# How fast must positive ions enter an electronegative sheath?

**Lecturer.** A wafer faces an oxygen plasma, modelled with three species: O₂⁺ ions of mass $M$, electrons, and O⁻ ions. Let $x$ point towards the wafer. Temperatures $T_e$ and $T_-$ are in volts, so $eT_e$ is an energy. The subscript $s$ marks the sheath edge, where the potential $\phi$ and the field vanish and the plasma is neutral. Define

$$\alpha_s=\frac{n_{-s}}{n_{es}},\qquad \gamma=\frac{T_e}{T_-},\qquad n_{+s}=(1+\alpha_s)\,n_{es}.$$

The claim is that a sheath with monotonic potential requires an ion entry speed $u_s$ with

$$u_s^2\;\ge\; c^2\equiv\frac{eT_e}{M}\,\frac{1+\alpha_s}{1+\gamma\alpha_s}.$$

**Student.** The field cannot vanish exactly where the sheath begins. If it did, nothing would start the potential drop.

**Lecturer.** On the sheath's length scale the edge is a limit, $x\to-\infty$. The potential and the field approach zero there without reaching it at a finite $x$. The question is which entry speeds allow a solution to leave that limit.

## First route: the field energy must be positive

**Lecturer.** Let $\eta=-\phi\ge 0$ be the potential drop measured from the edge. The positive ions are cold, so at each point they share one speed $u$. Without collisions or ionization in the sheath, energy and flux are conserved:

$$\tfrac12Mu^2=\tfrac12Mu_s^2+e\eta,\qquad n_+u=n_{+s}u_s .$$

Eliminating $u$ gives

$$n_+=(1+\alpha_s)\,n_{es}\left(1+\frac{2e\eta}{Mu_s^2}\right)^{-1/2}.$$

**Student.** And the two negative species?

**Lecturer.** Each is isothermal and has no drift, so pressure balances the electric force. That gives Boltzmann factors:

$$n_e=n_{es}e^{-\eta/T_e},\qquad n_-=\alpha_s n_{es}e^{-\eta/T_-}.$$

Now scale the drop and the speed with $\chi=\eta/T_e$ and $m^2=Mu_s^2/(eT_e)$. Poisson's equation, $\varepsilon_0\eta''=e(n_+-n_e-n_-)$, becomes

$$\frac{\varepsilon_0T_e}{e\,n_{es}}\,\chi''=\frac{1+\alpha_s}{\sqrt{1+2\chi/m^2}}-e^{-\chi}-\alpha_se^{-\gamma\chi}.$$

Multiply by $\chi'$ and integrate from the edge, where $\chi=\chi'=0$:

$$\frac{\varepsilon_0T_e}{2e\,n_{es}}\,\chi'^2=G(\chi),$$

$$G(\chi)=(1+\alpha_s)m^2\left[\sqrt{1+\frac{2\chi}{m^2}}-1\right]+e^{-\chi}-1+\frac{\alpha_s}{\gamma}\left(e^{-\gamma\chi}-1\right).$$

The left side is a square times a positive constant. A real field therefore needs $G\ge0$ at every drop the sheath passes through, including the smallest ones.

**Student.** So you expand. Why should the first-order term not decide it?

**Lecturer.** Because neutrality at the edge removes it. The three first-order contributions are $(1+\alpha_s)\chi$, $-\chi$ and $-\alpha_s\chi$, and they add to zero. For the next order, use

$$m^2\left[\sqrt{1+2\chi/m^2}-1\right]=\chi-\frac{\chi^2}{2m^2}+\frac{\chi^3}{2m^4}-\dots$$

The two exponentials contribute $\chi^2/2$ and $\alpha_s\gamma\chi^2/2$. Hence

$$G(\chi)=\frac12\left[1+\gamma\alpha_s-\frac{1+\alpha_s}{m^2}\right]\chi^2+O(\chi^3).$$

If the bracket is negative, $G$ is negative just past the edge and no real field exists there. So the bracket must not be negative:

$$m^2\ge\frac{1+\alpha_s}{1+\gamma\alpha_s}.$$

Restoring $m^2=Mu_s^2/(eT_e)$ gives $u_s^2\ge c^2$.

**Student.** I would have expected negative ions to make life harder for the positive ones. With $\gamma>1$ your bound goes down.

**Lecturer.** Look at the charge just inside the edge. A small drop $\eta$ removes a positive-ion density $n_{+s}e\eta/(Mu_s^2)$, because the ions speed up and thin out. It removes a negative-charge density $n_{es}\eta\,(1/T_e+\alpha_s/T_-)$. The space charge must not turn negative, so the first loss may not exceed the second. Cold negative ions are repelled by a small drop, which makes the second loss large. The positive ions can then enter more slowly.

## Second route: which static ripples can the plasma carry?

**Student.** I distrust an argument that rests on one integral. Can you get the bound without it?

**Lecturer.** Yes, from the normal modes of three fluids. Take the uniform state found at the edge: positive ions drifting at $u_s$, electrons and negative ions without drift. Disturb it slightly, with every disturbance proportional to $e^{i(kx-\omega t)}$, and keep first-order terms. A subscript 1 marks a disturbance. For the positive ions, continuity and momentum read

$$-i(\omega-ku_s)n_{+1}+ik\,n_{+s}v_{+1}=0,\qquad -i(\omega-ku_s)Mv_{+1}=-ike\phi_1 ,$$

so that

$$\frac{n_{+1}}{n_{+s}}=\frac{k^2e\phi_1}{M(\omega-ku_s)^2}.$$

**Student.** For the others you will insert the Boltzmann factor again. But O⁻ is an ion too. It has inertia, and it need not follow a wave.

**Lecturer.** Then keep its inertia. For a negative species $j$ with mass $m_j$, temperature $T_j$ and edge density $n_{js}$,

$$-i\omega n_{j1}+ik\,n_{js}v_{j1}=0,\qquad -i\omega m_jv_{j1}=ike\phi_1-ikeT_j\frac{n_{j1}}{n_{js}} .$$

Eliminating $v_{j1}$ gives

$$\frac{n_{j1}}{n_{js}}=\frac{k^2e\phi_1}{k^2eT_j-m_j\omega^2}.$$

Poisson's equation, $\varepsilon_0k^2\phi_1=e(n_{+1}-n_{e1}-n_{-1})$, then links $\omega$ and $k$:

$$\varepsilon_0k^2=e^2n_{es}k^2\left[\frac{1+\alpha_s}{M(\omega-ku_s)^2}-\frac{1}{k^2eT_e-m_e\omega^2}-\frac{\alpha_s}{k^2eT_--m_-\omega^2}\right].$$

A steady sheath is at rest relative to the wafer, so its outer tail is a disturbance with $\omega=0$. The masses $m_e$ and $m_-$ drop out. The positive ions still feel a changing force, since they stream through the static pattern at $u_s$, and $M$ stays.

**Student.** So the inertia of O⁻ matters for a travelling wave but not for this question.

**Lecturer.** Right. Define a screening length $\lambda$ by

$$\frac1{\lambda^2}=\frac{e\,n_{es}}{\varepsilon_0}\left(\frac1{T_e}+\frac{\alpha_s}{T_-}\right)=\frac{e\,n_{es}}{\varepsilon_0T_e}(1+\gamma\alpha_s).$$

At $\omega=0$ the mode equation reduces to

$$k^2\lambda^2=\frac{c^2}{u_s^2}-1,\qquad c^2=\frac{eT_e}{M}\,\frac{1+\alpha_s}{1+\gamma\alpha_s}.$$

There are two cases away from equality:

- For $u_s<c$, $k$ is real. The static disturbance is a sinusoid in $x$. It does not fade towards the plasma, and its field changes sign, so it cannot be the tail of a monotonic sheath.
- For $u_s>c$, $k=\pm i\kappa$ with $\kappa^2\lambda^2=1-c^2/u_s^2$. The solution $\phi_1\propto e^{\kappa x}$ fades towards the plasma and has a field of one sign.

Speeds below $c$ are excluded, which is the bound again.

**Student.** What about $u_s=c$?

**Lecturer.** Then $k=0$, and the linear equation has no non-zero solution that fades. This route leaves equality to higher orders. The first route can decide it, because $G$ retains all orders.

**Student.** Do the two routes agree on more than the threshold?

**Lecturer.** They agree on the tail. Near the edge the first route gives $G\approx\frac12(1+\gamma\alpha_s)(1-c^2/u_s^2)\chi^2$. Put this into the equation for $\chi'^2$ and you get $\chi'=\kappa\chi$, with the same $\kappa$.

## Numbers, and the choice of ratio

**Student.** Give me a speed.

**Lecturer.** Take $M=$ 31.998 amu. For the model plasma, assume $T_e=$ 3 V and $T_-=$ 0.1 V, so $\gamma=$ 30.0. The values of $\alpha_s$ in the table are assumed too.

| $\alpha_s$ | Lower bound $c$ on $u_s$ (m/s) |
|---|---|
| 0 | 3010 |
| 0.1 | 1580 |
| 2 | 667 |
| 20 | 562 |

For $\alpha_s=0$ the bound is $\sqrt{eT_e/M}$. For $\alpha_s\to\infty$ at fixed $\gamma$ it tends to $\sqrt{eT_-/M}$, here 549 m/s.

**Student.** Does "large" mean $\alpha_s\gg1$ or $\gamma\alpha_s\gg1$?

**Lecturer.** Compare $c^2$ with its limit:

$$\frac{c^2}{eT_-/M}-1=\frac{\gamma-1}{1+\gamma\alpha_s}.$$

For $\gamma>1$ this excess is positive and smaller than $1/\alpha_s$, so $\alpha_s\gg1$ is enough. The condition $\gamma\alpha_s\gg1$ alone is not: for $\gamma\gg1$ and $\gamma\alpha_s\gg1$ the excess is close to $1/\alpha_s$, which need not be small.

**Student.** Suppose I know the density ratio in the middle of the plasma. May I use that?

**Lecturer.** No. Let the potential fall by $\psi$ from the middle to the edge, with both negative species following Boltzmann factors. The ratio $\alpha_b$ in the middle is then

$$\alpha_b=\alpha_s\exp\left(\frac{\psi}{T_-}-\frac{\psi}{T_e}\right).$$

For $\gamma>1$ and $\psi>0$ it exceeds $\alpha_s$. With an assumed $\psi=$ 0.1 V and $\alpha_s=$ 2, the middle has $\alpha_b=$ 5.26. Using $\alpha_b$ in the formula gives 597 m/s instead of 667 m/s. The error goes downwards because

$$\frac{d}{d\alpha}\,\frac{1+\alpha}{1+\gamma\alpha}=\frac{1-\gamma}{(1+\gamma\alpha)^2}<0\quad\text{for }\gamma>1.$$

## Is the bound enough?

**Student.** Then any ion speed that meets the bound gives me a monotonic sheath.

**Lecturer.** That is the converse, and neither route proved it. Set $u_s=c$, so the quadratic term of $G$ vanishes. The cubic term has the coefficient

$$g_3=\frac16\left[\frac{3(1+\gamma\alpha_s)^2}{1+\alpha_s}-(1+\gamma^2\alpha_s)\right].$$

For $\alpha_s=$ 2 in our model, $g_3=$ 320. It is positive, so $G$ starts out positive. For $\alpha_s=$ 0.1, $g_3=$ −7.89, and $G$ is negative immediately past the edge.

**Student.** Perhaps that is an artefact of the series.

**Lecturer.** Evaluate $G$ itself. For $\alpha_s=$ 0.1, $u_s=c$ and a drop of 0.6 V, it equals −0.0132. No real field exists at that drop, so a sheath that must pass through it has no monotonic solution at this entry speed, although the bound is met.

The same evaluation of $G$ at $u_s=c$ is plotted here against the drop $\eta$ for two edge ratios, with $T_e=$ 3 V and $T_-=$ 0.1 V held fixed. Beyond the edge, the curve for $\alpha_s=$ 2 stays above zero over the whole range shown, while the one for $\alpha_s=$ 0.1 stays below it.

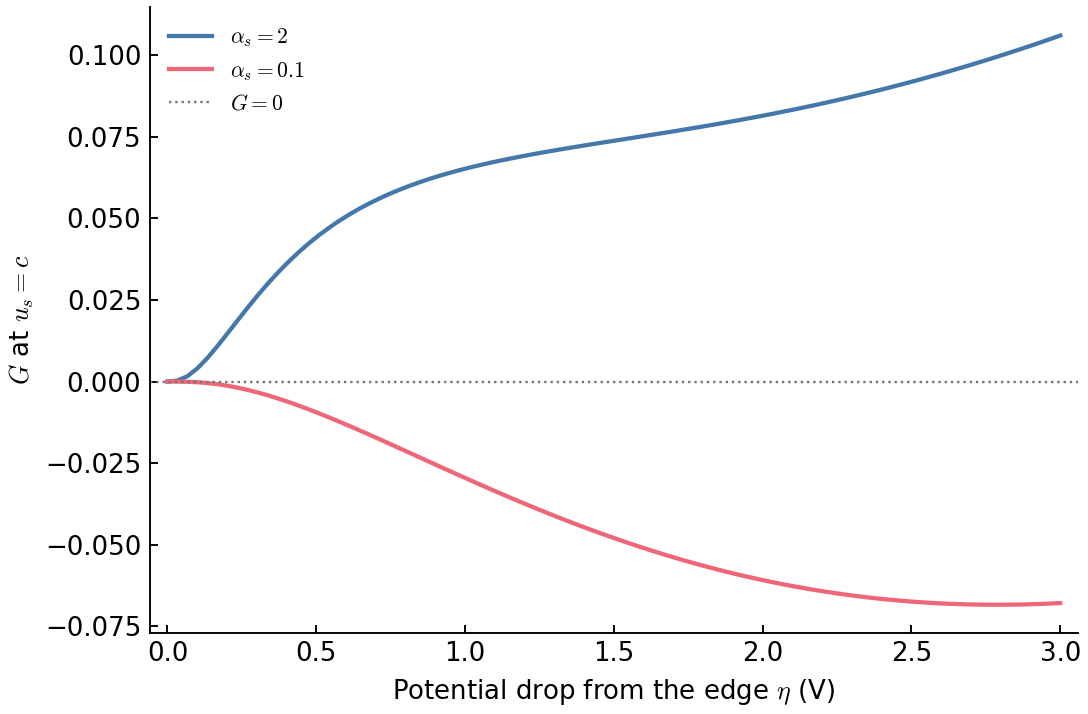

**Student.** What goes wrong physically?

**Lecturer.** The low bound relies on the cold negative ions leaving as the potential drops. At small $\alpha_s$ there are few of them. Once they are gone, the electrons remain, and the slow positive ions keep thinning out as they accelerate. At this drop the negative charge exceeds the positive charge.

**Student.** So what would be enough?

**Lecturer.** Let $\chi_w$ be the scaled drop at the wafer. If the bound holds and $G(\chi)>0$ for all $0<\chi\le\chi_w$, then $\chi'$ can keep one sign all the way, and integrating $\chi'\propto\sqrt G$ gives a monotonic profile. The bound tests this condition at the edge.

## What each route assumes

**Student.** Let me separate the premises. Both routes have one dimension, singly charged ions, a neutral edge, cold positive ions, and no collisions or ionization in the region treated.

**Lecturer.** Yes. Both also take the electrons and negative ions as isothermal and without drift. The rest differs:

| | First route | Second route |
|---|---|---|
| Positive ions | Energy and flux conservation | Linearized continuity and momentum |
| Negative species | Boltzmann factors at every drop used | Fluids with inertia; Boltzmann response follows at $\omega=0$ |
| Size of the drop | Any, until $G$ is expanded | Small disturbances of a uniform edge state |
| Meaning of "monotonic" | Real field at every drop passed | Static tail that fades without changing sign |
| Equality $u_s=c$ | Decided by the full $G$ | Left open by the linear equation |

**Student.** Then I may quote $u_s\ge c$ as a necessary condition, with $\alpha_s$ taken at the edge.

**Lecturer.** Under those premises, yes. To claim that the monotonic sheath exists, check $G$ down to the wafer as well.